Parallel and serial averages for the composition dependence of SiGe etching

1. Model and statement

The solid is Si₁₋ₓGeₓ. Its surface is divided into sites. Each site holds one exposed atom, at the top of a column of atoms. Four premises are used.

(P1) Each atom has m backing neighbours, with m a fixed positive integer. In the bulk, each position is Ge with probability x and Si with probability 1 − x, independently of all others. The occupation of the m backing positions is called the environment of the atom.

(P2) An exposed atom with n Ge among its backing neighbours is removed with a probability per unit time

kₙ = k₀fⁿ,  f > 1,  (1)

whether the atom itself is Si or Ge. Given the environments, the waiting times of different atoms are independent.

(P3) The bath and the temperature enter through k₀ and f. Both are constant in time and independent of x.

(P4) Removal of one atom per site lowers the surface by a depth d, the same at every x.

Let J be the mean number of atoms removed per site and unit time. The etch velocity is v = Jd. Pure Si has J = k₀, so the rate relative to Si is R = J/k₀. Angle brackets ⟨ ⟩ denote an average over the bulk distribution of environments fixed by (P1).

Two cases are defined.

Parallel removal: all exposed atoms react side by side and independently, and their environments have the bulk distribution at the time considered.

Strictly serial removal: the atoms of a column leave one after another in a fixed order. An atom starts to react when its predecessor has gone, and keeps its environment until it is removed. The rate is taken over a long column.

The result to be derived is

R_par = (1 − x + xf)ᵐ,  (2)

R_ser = (1 − x + x/f)⁻ᵐ,  (3)

R_ser ≤ R_par.  (4)

Equality holds at x = 0 and x = 1. For 0 < x < 1 the inequality is strict.

2. Route A: counting environments and adding waiting times

A1. Moments of the rate constant

There are C(m,n) ways to place n Ge atoms on m positions, where C(m,n) is the binomial coefficient. By (P1) each has probability xⁿ(1 − x)ᵐ⁻ⁿ. The probability of class n is therefore

pₙ = C(m,n) xⁿ(1 − x)ᵐ⁻ⁿ,  n = 0, …, m.  (5)

For any real power q, combine f^(qn) with xⁿ and apply the binomial theorem:

⟨k^q⟩ = k₀^q Σₙ C(m,n) (x f^q)ⁿ (1 − x)ᵐ⁻ⁿ = k₀^q (1 − x + x f^q)ᵐ.  (6)

A2. Parallel removal

At t = 0, expose a surface cut without regard to the occupations. By (P2) an atom of class n is still present at time t with probability exp(−kₙt). The expected surviving fraction of the original layer is

S(t) = Σₙ pₙ exp(−kₙt).  (7)

All rate constants are at most kₘ = k₀fᵐ, so the probability of two removals at one site within a short time t is of order t². The mean number removed per site is then

1 − S(t) + O(t²) = t Σₙ pₙkₙ + O(t²).

Divide by t and let t → 0. The initial rate is J = ⟨k⟩, the arithmetic mean of the rate constants. Equation (6) with q = 1 gives

R_par = ⟨k⟩/k₀ = (1 − x + xf)ᵐ,

which is (2).

A3. Serial removal

Follow one column through N atoms. Let tᵢ be the time from the exposure of atom i to its removal. The times add:

T = t₁ + t₂ + … + t_N.

The order is fixed and no atom is skipped, so each atom has the class distribution (5). Hence S(t) is also the probability that tᵢ exceeds t. With E for the expectation over both occupations and waiting times,

E[tᵢ] = ∫₀^∞ S(t) dt = Σₙ pₙ/kₙ = ⟨1/k⟩,  (8)

E[tᵢ²] = 2∫₀^∞ t S(t) dt = 2⟨1/k²⟩.

The variance s² = 2⟨1/k²⟩ − ⟨1/k⟩² is finite by (6).

Atoms of one column may share backing neighbours, which correlates their times. Suppose that each tᵢ is correlated with at most ℓ others, with ℓ independent of N. By the Cauchy–Schwarz inequality no covariance exceeds s². The variance of T contains at most N(ℓ + 1) nonzero terms, so

Var(T/N) ≤ (ℓ + 1)s²/N.  (9)

By Chebyshev's inequality, T/N converges in probability to ⟨1/k⟩ as N → ∞. The rate N/T thus tends to J = 1/⟨1/k⟩, the harmonic mean of the rate constants. Equation (6) with q = −1 gives

R_ser = 1/(k₀⟨1/k⟩) = (1 − x + x/f)⁻ᵐ,

which is (3).

A4. Ordering

Multiply the two bases and use (1 − x)² + x² = 1 − 2x(1 − x):

(1 − x + xf)(1 − x + x/f) = (1 − x)² + x² + x(1 − x)(f + 1/f) = 1 + x(1 − x)(f − 2 + 1/f).

Since f − 2 + 1/f = (f − 1)²/f,

R_par/R_ser = [1 + x(1 − x)(f − 1)²/f]ᵐ.  (10)

The bracket equals 1 at x = 0 and x = 1 and exceeds 1 between them. This proves (4). The ratio is largest at x = 1/2, where it equals [(1 + f)²/(4f)]ᵐ.

3. Route B: stationary state of a master equation

B1. Population balance

This route follows the population of exposed sites. At x = 0 or x = 1 there is a single environment, and R = 1 or R = fᵐ, in agreement with both (2) and (3). Take 0 < x < 1 from here on.

Label an environment by σ = (σ₁, …, σₘ), with σⱼ = 1 for Ge and σⱼ = 0 for Si. Its bulk probability and its rate constant are products over the neighbours:

p(σ) = Πⱼ x^σⱼ (1 − x)^(1 − σⱼ),  k(σ) = k₀ Πⱼ f^σⱼ.  (11)

Let θ(σ,t) be the fraction of exposed sites with environment σ. The removal rate is J = Σ k(σ)θ(σ), summed over all 2ᵐ environments. Three processes change θ.

(a) Removal takes sites out of σ at the rate k(σ)θ(σ).

(b) Each removal exposes a new atom, whose environment is taken to be a fresh draw from p. This feeds σ at the rate Jp(σ).

(c) A model process called renewal replaces the environment of an exposed atom by a fresh draw from p, without removing the atom. Its rate constant γ ≥ 0 is the same for all σ. It contributes γ[p(σ) − θ(σ)].

The sum is the master equation

dθ(σ)/dt = −[k(σ) + γ]θ(σ) + (J + γ)p(σ).  (12)

Summing over σ gives d(Σθ)/dt = γ(1 − Σθ), so the normalisation Σθ = 1 is preserved.

B2. Stationary state

Equation (12) describes a finite Markov chain. The rate from σ to a different environment σ′ is [k(σ) + γ]p(σ′), which is positive. The chain is therefore irreducible and approaches a unique stationary state from any start.

Set the left side of (12) to zero and write u(σ) = 1/[k(σ) + γ]. Then θ = (J + γ)pu, and normalisation requires (J + γ)⟨u⟩ = 1. Using ⟨ku⟩ = 1 − γ⟨u⟩,

θ(σ) = p(σ)u(σ)/⟨u⟩,  J(γ) = 1/⟨u⟩ − γ = ⟨ku⟩/⟨u⟩.  (13)

B3. Rate of a population with independent neighbours

Suppose that in the population θ each backing neighbour is Ge with probability y, independently of the others. Let Gⱼ be the mean of the product of the rate factors of the first j neighbours, with G₀ = 1. Neighbour j leaves the product unchanged with probability 1 − y and multiplies it by f with probability y:

Gⱼ = (1 − y)Gⱼ₋₁ + yfGⱼ₋₁.

After m steps,

R = Gₘ = (1 − y + yf)ᵐ.  (14)

It remains to show that both limits of (13) have this form and to find y for each.

B4. Fast renewal

As γ → ∞, γu → 1 for every σ, and (13) gives θ → p. The exposed sites keep the bulk distribution, which is the parallel case. Thus y = x, and (14) gives

R_par = (1 − x + xf)ᵐ.

B5. No renewal

At γ = 0 each atom keeps its environment until it is removed, and its successor waits until then. This is the serial case. Equation (13) becomes k(σ)θ(σ) = Jp(σ): each environment is removed in the proportion in which the bulk supplies it. By (11),

θ(σ) ∝ p(σ)/k(σ) ∝ Πⱼ (x/f)^σⱼ (1 − x)^(1 − σⱼ).

This is again a product over neighbours, with weight x/f for Ge and 1 − x for Si. Normalising each factor gives

y = (x/f)/(1 − x + x/f) = x/[x + (1 − x)f].  (15)

Since f > 1, y < x: the backing positions of the exposed atoms are poorer in Ge than the bulk. Now

1 − y + yf = [(1 − x) + x]/(1 − x + x/f) = 1/(1 − x + x/f),

and (14) gives

R_ser = (1 − x + x/f)⁻ᵐ.

The serial rate is the parallel formula evaluated at the depleted composition y.

B6. Ordering

Differentiate J = 1/⟨u⟩ − γ, using du/dγ = −u²:

dJ/dγ = ⟨u²⟩/⟨u⟩² − 1 = ⟨(u − ⟨u⟩)²⟩/⟨u⟩².  (16)

For 0 < x < 1 and f > 1, u takes more than one value, so the right side is positive. J rises strictly from the serial value at γ = 0 to the parallel value as γ → ∞. This proves (4).

B7. Conditions for the two limits

Put w = γu = 1/(1 + k/γ), so that J = ⟨kw⟩/⟨w⟩. Since 1/(1 + kₘ/γ) ≤ w ≤ 1, it follows that J ≥ ⟨k⟩/(1 + kₘ/γ).

Next, ku ≤ 1, and k ≥ k₀ implies u ≥ 1/[k(1 + γ/k₀)]. Then J = ⟨ku⟩/⟨u⟩ ≤ (1 + γ/k₀)/⟨1/k⟩. By (13), ⟨k⟩ and 1/⟨1/k⟩ are the values of J at γ → ∞ and γ = 0. Together with (16),

R_par/(1 + kₘ/γ) ≤ R(γ) ≤ R_par,
R_ser ≤ R(γ) ≤ (1 + γ/k₀)R_ser.  (17)

So γ ≫ k₀fᵐ suffices for the parallel rate, and γ ≪ k₀ suffices for the serial rate.

4. What each route assumes

Both routes

Both use (P1) to (P4). The mth powers in (2) and (3) come from two things together: the neighbours are independent, and their effects on the rate multiply. As a counterexample, let the m neighbours be all Ge with probability x and all Si otherwise. The mean composition is unchanged, but the two averages become 1 − x + xfᵐ and (1 − x + x/fᵐ)⁻¹.

Premise (P3) makes the rate constants independent of the etch rate itself, so it excludes depletion of reactant at the surface. Premise (P4) makes the ratio of atom removal rates equal to the ratio of etch velocities.

Route A

The parallel part assumes an unbiased surface and takes t → 0. It delivers an initial rate.

The serial part assumes an order of removal that does not depend on the occupations, environments that stay fixed, and N → ∞. An atom cannot be bypassed or undercut from the side. The exponential law of the waiting times is dispensable here: a mean of 1/kₙ in each class and a finite variance suffice for (8) and (9).

Successive environments may be correlated over a finite range. For example, let the backing neighbours of atom i be atoms i + 1 to i + m of the same column. Then ℓ = 2(m − 1), and (3) still holds.

The proof of the ordering, (10), uses the closed forms (2) and (3).

Route B

The master equation assumes removal without memory, and a new environment that is independent of the one just removed. It thereby leaves out the overlapping environments that Route A admits. The rates are those of the stationary state. Renewal is an added premise, and it must be blind to the environment it replaces.

In return, Route B gives a sustained parallel rate and all the intermediate rates. Its proof of the ordering, (16), does not use the product forms (11). It holds for any finite set of positive rate constants with any distribution.

Independence of the sites is not enough for a sustained parallel rate. Start (12) from a fresh surface, θ = p, so that J = ⟨k⟩. Multiply (12) by k(σ) and sum over σ. The terms in γ cancel, leaving

dJ/dt = −(⟨k²⟩ − ⟨k⟩²) < 0  at t = 0.  (18)

With γ = 0, a surface of independent columns therefore starts at the parallel rate of A2, slows as slow environments accumulate, and tends to the serial rate of B5.

5. Composition dependence and a model of Si₀.₅Ge₀.₅

Both laws run from R = 1 at x = 0 to R = fᵐ at x = 1. Their logarithms curve in opposite senses:

d²(ln R_par)/dx² = −m(f − 1)²/(1 − x + xf)² < 0,
d²(ln R_ser)/dx² = m(1 − 1/f)²/(1 − x + x/f)² > 0.  (19)

A concave function lies above its chord and a convex one below it. The common chord is mx ln f, so R_ser ≤ f^(mx) ≤ R_par.

The parallel rate bows above this chord and the serial rate below it when R is plotted against x on a logarithmic scale, here for the assumed values m = 2 and f = 10. The two laws meet at the pure elements and lie furthest apart at x = 1/2, where they differ by a factor of 9.15. The stationary rates (13) for the assumed renewal rates γ/k₀ = 1 and 100 run between the two limits, the faster renewal closer to the parallel law.

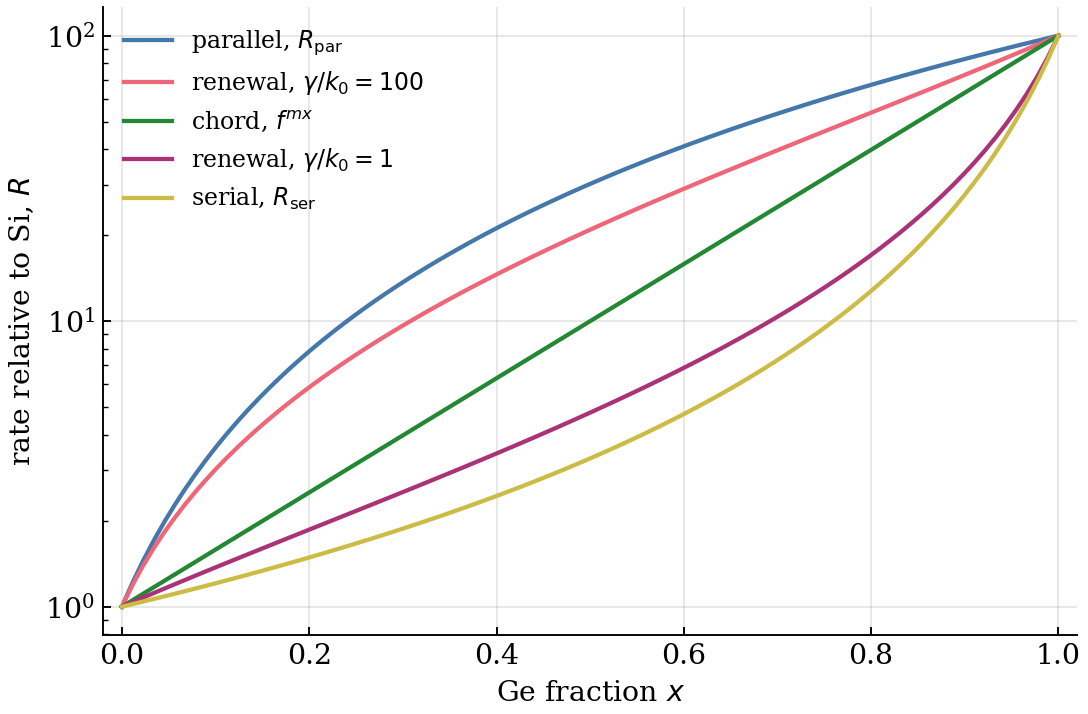

At fixed 0 < x < 1, R_par grows without bound as f → ∞, while R_ser rises towards the ceiling (1 − x)⁻ᵐ. The ceiling arises because a fraction (1 − x)ᵐ of the atoms has no Ge neighbour, and each of these costs a mean time 1/k₀.

Take x = 0.5 in a model HF–H₂O₂–acetic acid bath, with the assumed parameters m = 2, f = 10, k₀ = 0.1 s⁻¹ and d = 0.14 nm. All values below belong to this model. The Si reference velocity is k₀d = 0.0140 nm/s, and

R_par = 30.25,  v = 0.423 nm/s,
R_ser = 3.306,  v = 0.0463 nm/s.

Their ratio is 9.15, and the serial ceiling is 4. Class n carries a share pₙfⁿ/R_par of the parallel flux and takes a share pₙf⁻ⁿR_ser of the serial time:

n | pₙ | share of parallel flux | share of serial time
0 | 0.25 | 0.00826 | 0.826
1 | 0.50 | 0.165 | 0.165
2 | 0.25 | 0.826 | 0.00826

Atoms backed by two Ge carry most of the parallel flux. Atoms backed by two Si take most of the serial time. By (15), the Ge fraction of the backing positions in the serial state is y = 0.0909.

For four assumed renewal rates, (13) gives values between the two limits:

γ/k₀ | R
1 | 4.78
10 | 10
100 | 20.9
1000 | 28.7

Conversely, let a rate ratio Q > 1 be given at x = 1/2. Solving (2) and (3) for f,

f = 2Q^(1/m) − 1  (parallel),
f = 1/[2Q^(−1/m) − 1]  (serial, for Q < 2ᵐ).  (20)

A made-up reading Q = 3 with m = 2 gives f = 2.46 for parallel removal and f = 6.46 for serial removal. A single ratio below 2ᵐ thus fixes f once the mode of removal is specified. A ratio of 2ᵐ or more at x = 1/2 is incompatible with strictly serial removal under (P1) to (P4), whatever the value of f.